# Front-to-back temperature difference in a uniformly heated wafer

## Problem

A wafer of thickness $d$ absorbs a constant heat flux $q$, uniform over its front face, during a flash of duration $t_p$. Its back is insulated. Find the temperature field. Show that after a diffusion transient the wafer heats at a constant rate with a parabolic profile, and find how far the two faces lie from the mean temperature and from each other. Determine the time needed to reach this state. Evaluate the results for a model of a silicon wafer 775 µm thick in a flash of 20 ms.

## Premises and conventions

The coordinate $x$ runs from the front face, $x=0$, to the back face, $x=d$. The heat flux $j(x,t)$ is the energy crossing unit area in unit time, counted positive towards the back.

1. **Geometry.** The wafer is a rigid slab at rest. The heating is laterally uniform and no heat crosses the rim, so the temperature is a function $T(x,t)$ of depth and time.
2. **Material.** Fourier's law $j=-k\,\partial T/\partial x$ holds. The thermal conductivity $k$, the density $\rho$ and the specific heat $c$ are positive constants. There is no phase change and no heat source in the interior.
3. **Front face.** The energy of the flash is deposited at $x=0$. The net flux entering there is a constant $q>0$ for $0<t\le t_p$ and is zero afterwards.
4. **Back face.** No heat crosses $x=d$.
5. **Initial state.** At $t=0$ the wafer has the uniform temperature $T_0$.

The temperature rise, its mean over the thickness and the front-to-back difference are written

$$\theta(x,t)=T(x,t)-T_0,\qquad \bar\theta(t)=\frac1d\int_0^d\theta\,dx,\qquad \Delta T(t)=T(0,t)-T(d,t).$$

A solution is required to be continuous for $t\ge0$, with $\partial\theta/\partial t$, $\partial\theta/\partial x$ and $\partial^2\theta/\partial x^2$ continuous on $0\le x\le d$ while the flux is on. Steps 1 to 8 concern the flash itself, and Step 9 the time after it.

## Solution

### Step 1. The boundary-value problem

Take a layer between the depths $x_1$ and $x_2$. By premises 1 and 2, its energy per unit area changes at the rate at which heat enters through one side less the rate at which it leaves through the other:

$$\frac{d}{dt}\int_{x_1}^{x_2}\rho c\,\theta\,dx=j(x_1,t)-j(x_2,t)=-\int_{x_1}^{x_2}\frac{\partial j}{\partial x}\,dx .$$

The layer is arbitrary and the integrands are continuous, so $\rho c\,\partial\theta/\partial t=-\partial j/\partial x$. Inserting Fourier's law with constant $k$ gives

$$\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial x^2},\qquad D=\frac{k}{\rho c},\tag{1}$$

where $D$ is the thermal diffusivity. Premises 3 to 5 become

$$-k\left.\frac{\partial\theta}{\partial x}\right|_{x=0}=q,\qquad \left.\frac{\partial\theta}{\partial x}\right|_{x=d}=0,\qquad \theta(x,0)=0 .\tag{2}$$

The gradient at the front is negative because heat flows there in the direction of increasing $x$.

This problem has at most one solution. The difference $u$ of two solutions obeys (1), has zero gradient at both faces and vanishes at $t=0$. An integration by parts gives

$$\frac{d}{dt}\int_0^d u^2\,dx=2D\left[u\,\frac{\partial u}{\partial x}\right]_0^d-2D\int_0^d\left(\frac{\partial u}{\partial x}\right)^2dx\le0,$$

since the boundary term is zero. The integral of $u^2$ starts at zero, cannot increase and cannot be negative, so $u=0$. Any function that satisfies (1) and (2) is therefore the solution.

### Step 2. The mean temperature

Integrate (1) over the thickness, multiply by $\rho c$ and use the two boundary conditions:

$$\rho c\,d\,\frac{d\bar\theta}{dt}=k\left[\frac{\partial\theta}{\partial x}\right]_0^d=0-(-q)=q .$$

With $\bar\theta(0)=0$ this integrates to

$$\bar\theta(t)=\frac{q\,t}{\rho c\,d}.\tag{3}$$

The absorbed energy per unit area, $qt$, is stored in the heat capacity per unit area, $\rho c\,d$. No assumption about the shape of the profile was made, so (3) holds from the start of the flash. Because the mean keeps rising, there is no time-independent solution while the flux is on.

### Step 3. The profile that keeps its shape

Seek a solution of (1) and of the two boundary conditions in which all depths heat at the same rate. By Step 2 that rate has to be $q/(\rho c\,d)$. Write

$$\theta_p(x,t)=\frac{q\,t}{\rho c\,d}+\varphi(x),\qquad \int_0^d\varphi\,dx=0,\tag{4}$$

where the condition on $\varphi$ makes the mean of $\theta_p$ agree with (3). Substitution in (1) gives $q/(\rho c\,d)=D\varphi''$, that is,

$$\varphi''=\frac{q}{kd}.$$

Integrate once and fix the constant by the insulated back, $\varphi'(d)=0$:

$$\varphi'(x)=-\frac{q}{k}\left(1-\frac xd\right).\tag{5}$$

At $x=0$ this gives $-k\varphi'(0)=q$, so the front condition is met as well. A second integration gives

$$\varphi(x)=\frac{q\,(d-x)^2}{2kd}+B .$$

The mean of $(d-x)^2$ over the thickness is $d^2/3$. The mean of the first term is therefore $qd/(6k)$, and the condition in (4) requires $B=-qd/(6k)$. Hence

$$\varphi(x)=\frac{qd}{k}\left[\frac12\left(1-\frac xd\right)^2-\frac16\right].\tag{6}$$

This is a parabola with its vertex at the back face. Its values at the faces are

$$\varphi(0)=\frac{qd}{k}\left(\frac12-\frac16\right)=\frac{qd}{3k},\qquad \varphi(d)=-\frac{qd}{6k},\qquad \varphi(0)-\varphi(d)=\frac{qd}{2k}.\tag{7}$$

The factor $1/2$ in the difference can be traced to the flux. By (5), $j=q(1-x/d)$: the flux at depth $x$ is what the material behind that depth, of thickness $d-x$, needs in order to heat at the common rate. The flux falls linearly from $q$ to zero and has the mean value $q/2$. Fourier's law, integrated across the wafer, then gives a temperature drop of $(q/2)\,d/k$.

### Step 4. The transient

The function $\theta_p$ does not meet the initial condition, since $\theta_p(x,0)=\varphi(x)$. Put $\theta=\theta_p+w$. The problem is linear and $\theta_p$ already carries the flux $q$, so the remainder $w$ obeys

$$\frac{\partial w}{\partial t}=D\,\frac{\partial^2w}{\partial x^2},\qquad \left.\frac{\partial w}{\partial x}\right|_{x=0}=\left.\frac{\partial w}{\partial x}\right|_{x=d}=0,\qquad w(x,0)=-\varphi(x).\tag{8}$$

A product $X(x)\,e^{-D\lambda^2t}$ solves the differential equation if $X''=-\lambda^2X$. Zero slope at $x=0$ selects $X=\cos\lambda x$. Zero slope at $x=d$ then requires $\sin\lambda d=0$, so $\lambda_n=n\pi/d$ with $n=0,1,2,\dots$ The mode $n$ varies in time as $e^{-n^2t/\tau}$, with

$$\tau=\frac{d^2}{\pi^2D}=\frac{\rho c\,d^2}{\pi^2k}.\tag{9}$$

These cosines form a complete orthogonal system on the interval from $0$ to $d$, and for $n\ge1$ the integral of $\cos^2\lambda_nx$ over it is $d/2$. The constant mode is absent from $\varphi$ because $\varphi$ has zero mean. Thus

$$\varphi(x)=\sum_{n=1}^\infty a_n\cos\lambda_nx,\qquad a_n=\frac2d\int_0^d\varphi\cos\lambda_nx\,dx .$$

Two integrations by parts give

$$\int_0^d\varphi\cos\lambda_nx\,dx=\left[\frac{\varphi\sin\lambda_nx}{\lambda_n}\right]_0^d+\left[\frac{\varphi'\cos\lambda_nx}{\lambda_n^2}\right]_0^d-\frac1{\lambda_n^2}\int_0^d\varphi''\cos\lambda_nx\,dx .$$

The first bracket vanishes because the sine is zero at both faces. The last integral vanishes because $\varphi''$ is constant and the cosine integrates to zero. In the second bracket $\varphi'(d)=0$ and $\varphi'(0)=-q/k$, which leaves $q/(k\lambda_n^2)$. Therefore

$$a_n=\frac2d\,\frac{q}{k\lambda_n^2}=\frac{2qd}{\pi^2k}\,\frac1{n^2}.\tag{10}$$

Each mode enters $w$ with the initial amplitude $-a_n$. The complete temperature rise is

$$\theta(x,t)=\frac{q\,t}{\rho c\,d}+\frac{qd}{k}\left[\frac12\left(1-\frac xd\right)^2-\frac16-\frac2{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2t/\tau}}{n^2}\cos\frac{n\pi x}{d}\right].\tag{11}$$

The terms of the series are bounded by $1/n^2$, so it converges uniformly for $t\ge0$ and is continuous. At $t=0$ it is the cosine series of the continuous function $\varphi$ and cancels the parabola. For $t\ge t_0$, with any $t_0>0$, the factors $e^{-n^2t_0/\tau}$ make the differentiated series converge uniformly too, which justifies differentiating term by term. Equation (11) thus satisfies (1) and (2), and by Step 1 it is the solution.

### Step 5. The two faces

The cosines in (11) equal $1$ at the front and $(-1)^n$ at the back. Taking out the values (7) as factors gives

$$\theta(0,t)-\bar\theta=\frac{qd}{3k}\,(1-\delta_f),\qquad \delta_f=\frac6{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2t/\tau}}{n^2},\tag{12}$$

$$\bar\theta-\theta(d,t)=\frac{qd}{6k}\,(1-\delta_b),\qquad \delta_b=\frac{12}{\pi^2}\sum_{n=1}^\infty(-1)^{n+1}\,\frac{e^{-n^2t/\tau}}{n^2}.\tag{13}$$

The front-to-back difference is the sum of (12) and (13). An even mode has the same value at both faces and drops out, while an odd mode has opposite values and counts twice:

$$\Delta T(t)=\frac{qd}{2k}\,(1-\delta),\qquad \delta=\frac8{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2t/\tau}}{n^2}.\tag{14}$$

The functions $\delta_f$, $\delta_b$ and $\delta$ are the fractions by which the three differences fall short of the values (7). Euler's sums

$$\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}6,\qquad \sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{12},\qquad \sum_{n\ \mathrm{odd}}\frac1{n^2}=\frac{\pi^2}8$$

show that each of them equals $1$ at $t=0$. All three differences therefore start from zero, as the uniform initial state demands.

### Step 6. The duration of the transient

Every term of $\delta$ is positive and decreases with time, so $\Delta T$ rises monotonically during the flash. Keeping the first term gives a lower bound on $\delta$. Replacing every exponential by the largest one, $e^{-t/\tau}$, and using Euler's sum gives an upper bound:

$$\frac8{\pi^2}\,e^{-t/\tau}<\delta\le e^{-t/\tau}.\tag{15}$$

Hence $\Delta T$ approaches $qd/(2k)$ from below. The same replacement gives $0<\delta_f\le e^{-t/\tau}$. The series for $\delta_b$ alternates with terms of decreasing size, so its sum lies between zero and its first term: $0<\delta_b<(12/\pi^2)\,e^{-t/\tau}$. At an arbitrary depth the cosines are at most $1$ in magnitude, and

$$|\theta-\theta_p|\le\frac{2qd}{\pi^2k}\,\frac{\pi^2}{6}\,e^{-t/\tau}=\frac{qd}{3k}\,e^{-t/\tau}.\tag{16}$$

The whole profile thus converges to the rising parabola, uniformly in depth.

Let $t_\varepsilon$ be the time at which the shortfall $\delta$ has dropped to a chosen tolerance $\varepsilon$, with $0<\varepsilon<8/\pi^2$. Putting $\delta=\varepsilon$ in (15) and taking logarithms gives

$$\tau\ln\frac8{\pi^2\varepsilon}<t_\varepsilon\le\tau\ln\frac1\varepsilon .\tag{17}$$

This time does not depend on $q$. The tolerance is met by the end of the flash if $t_p\ge\tau\ln(1/\varepsilon)$. By (9), this sufficient condition can be written as

$$k\ge\frac{\rho c\,d^2}{\pi^2t_p}\,\ln\frac1\varepsilon .\tag{18}$$

### Step 7. The result and its consequences

Under premises 1 to 5, and for $\tau\ll t\le t_p$, every depth heats at the rate $q/(\rho c\,d)$ and the profile is the parabola (6). The faces satisfy

$$\boxed{\;\theta(0,t)-\bar\theta\simeq\frac{qd}{3k},\qquad \bar\theta-\theta(d,t)\simeq\frac{qd}{6k},\qquad \Delta T\simeq\Delta T_\infty=\frac{qd}{2k}\;}\tag{19}$$

By Step 6, each of the three differences falls short of its limit by a fraction smaller than $(12/\pi^2)\,e^{-t/\tau}$. The limits do not contain the heat capacity, which sets the heating rate and the time $\tau$.

The front lies twice as far above the mean as the back lies below it. The parabola passes through the mean temperature where $(1-x/d)^2=1/3$, at the depth

$$x_0=d\left(1-\frac1{\sqrt3}\right).\tag{20}$$

In the parabolic state both faces heat at the same rate. The back therefore reaches a given temperature later than the front by the difference divided by that rate:

$$t_{\mathrm{lag}}=\frac{qd/(2k)}{q/(\rho c\,d)}=\frac{d^2}{2D}=\frac{\pi^2}{2}\,\tau .\tag{21}$$

Dividing $\Delta T_\infty$ by the mean rise (3) at the end of the flash gives

$$\frac{\Delta T_\infty}{\bar\theta(t_p)}=\frac{\rho c\,d^2}{2k\,t_p}=\frac{t_{\mathrm{lag}}}{t_p}.\tag{22}$$

At a fixed absorbed energy per unit area, $qt_p$, the mean rise is fixed and $\Delta T_\infty$ is inversely proportional to the flash duration. The transient dies exponentially with $t_p/\tau$, whereas the relative temperature difference (22) falls as $1/t_p$.

### Step 8. An independent check by images

A second form of the solution can be built without the parabola or the cosine series. Define the length $\ell=2\sqrt{Dt}$ and the functions

$$\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}v\,dv=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z,\qquad g(y,t)=\frac{q\ell}{k}\operatorname{ierfc}\frac y\ell ,$$

where erfc is the complementary error function and $y\ge0$. With $d\ell/dt=2D/\ell$, differentiation gives

$$-k\,\frac{\partial g}{\partial y}=q\operatorname{erfc}\frac y\ell,\qquad \frac{\partial g}{\partial t}=\frac{2Dq}{\sqrt\pi\,k\ell}\,e^{-y^2/\ell^2}=D\,\frac{\partial^2g}{\partial y^2}.$$

So $g$ solves the heat equation and carries the flux $q$ at $y=0$. Now form the sum

$$\theta(x,t)=\sum_{m=0}^\infty\Big[g(2md+x,\,t)+g\big(2(m+1)d-x,\,t\big)\Big].\tag{23}$$

For $z\ge0$ one has $0<\operatorname{ierfc}z\le e^{-z^2}/\sqrt\pi$. The terms and their derivatives fall off as Gaussians in $m$, so the sum may be differentiated term by term, and it tends to zero as $t\to0$. Its flux is

$$j=q\sum_{m=0}^\infty\left[\operatorname{erfc}\frac{2md+x}{\ell}-\operatorname{erfc}\frac{2(m+1)d-x}{\ell}\right].$$

At $x=d$ each bracket vanishes. At $x=0$ the sum telescopes to $q\operatorname{erfc}0=q$. Thus (23) satisfies (1) and (2), and by uniqueness it equals (11). At the faces it reads

$$\theta(0,t)=\frac{q\ell}{k}\left[\frac1{\sqrt\pi}+2\sum_{m=1}^\infty\operatorname{ierfc}\frac{2md}{\ell}\right],\qquad \theta(d,t)=\frac{2q\ell}{k}\sum_{m=0}^\infty\operatorname{ierfc}\frac{(2m+1)d}{\ell}.\tag{24}$$

As $t\to0$, the ratio $d/\ell$ grows without bound and both sums tend to zero. The difference therefore begins as

$$\Delta T\simeq\frac{q\ell}{\sqrt\pi\,k}=2q\sqrt{\frac{t}{\pi k\rho c}}\qquad(\ell\ll d).$$

It first grows as $\sqrt t$, independently of the thickness, and then levels off at the value in (19), which is proportional to the thickness.

### Step 9. After the flash

Formula (11) does not contain $t_p$ and defines a function $\theta(x,t)$ for all $t\ge0$. Switching the flux off is equivalent to adding a flux $-q$ that starts at $t_p$. By linearity, for $t>t_p$,

$$T-T_0=\theta(x,t)-\theta(x,t-t_p)=\frac{q\,t_p}{\rho c\,d}+w(x,t)-w(x,t-t_p).$$

The parabolas cancel and both remainders decay, so the wafer tends to the uniform rise $\bar\theta(t_p)$. Applying (14) to each of the two terms gives

$$\Delta T(t)=\frac{qd}{2k}\,\frac8{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1-e^{-n^2t_p/\tau}}{n^2}\,e^{-n^2(t-t_p)/\tau}\le\frac{qd}{2k}\,e^{-(t-t_p)/\tau}.\tag{25}$$

Every term decreases with time. The front-to-back difference is therefore largest at the end of the flash, and it stays below $qd/(2k)$ for any flash duration.

## Numerical illustration

**Data.** The wafer thickness is $d$ = 775 µm, the flash lasts $t_p$ = 20 ms, and the net absorbed flux is $q$ = 2000 W/cm². The absorbed energy is then 40 J/cm². For the conductivity take the compiled value for silicon, $k$ = 130 W/(m K) (Ioffe Institute, temperature not stated), held constant according to premise 2. The density $\rho$ = 2300 kg/m³ and the specific heat $c$ = 800 J/(kg K) are assumed parameters of the model. The results below are those of this model wafer with constant properties.

**Time scale.** Equations (1) and (9) give $D$ = 0.707 cm²/s and $\tau$ = 0.861 ms, so the flash lasts 23.2 time constants. For the tolerance $\varepsilon$ = 0.01, equation (17) places $t_\varepsilon$ between 3.79 ms and 3.97 ms, before the end of the flash. By (18), the tolerance would be met with any constant conductivity above 25.8 W/(m K). At $t_p$ the shortfall $\delta$ is 6.7 × 10⁻¹¹, so (19) applies.

**Course of the heating.** The table follows from (3) and (12) to (14), summed through $n=20$. The image sums (24), taken through $m=10$, reproduce each face value to one part in a million.

| $t$ (ms) | Mean rise (K) | Front rise (K) | Back rise (K) | $\Delta T$ (K) | $\Delta T/\Delta T_\infty$ |
|---|---|---|---|---|---|
| 0.5 | 7.0 | 32.6 | 0.1 | 32.5 | 0.546 |
| 1 | 14.0 | 46.1 | 1.7 | 44.5 | 0.746 |
| 2 | 28.1 | 65.4 | 10.5 | 54.9 | 0.920 |
| 5 | 70.1 | 109.8 | 50.3 | 59.5 | 0.998 |
| 20 | 280.5 | 320.2 | 260.6 | 59.6 | 1.000 |

**State at the end of the flash.** The wafer is heating at $q/(\rho c\,d)$ = 1.40 × 10⁴ K/s, and its mean temperature has risen by 280.5 K. By (20), the local temperature equals the mean at a depth of 328 µm. By (21), the back follows the front with a lag of 4.25 ms, and by (22) the front-to-back difference is 21.3 % of the mean rise.

The plot below shows how the profile approaches this state: it gives the departure from the mean, $\theta-\bar\theta$, from (11) at $t$ = 0.5, 1 and 2 ms, together with the parabola (6), for the model wafer at $q$ = 2000 W/cm². All curves have the same slope $-q/k$ at the front and are flat at the insulated back. Within a few time constants $\tau$ they settle onto the parabola, which crosses the mean at $x_0$ and lies twice as far above it at the front as below it at the back.

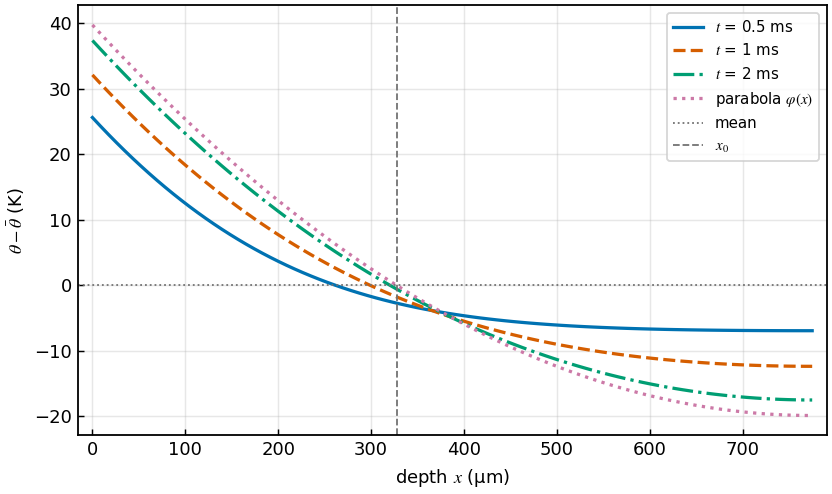

The front exceeds the mean by $qd/(3k)$ = **39.7 K**, the back lies $qd/(6k)$ = **19.9 K** below it, and the front-to-back difference is $qd/(2k)$ = **59.6 K**.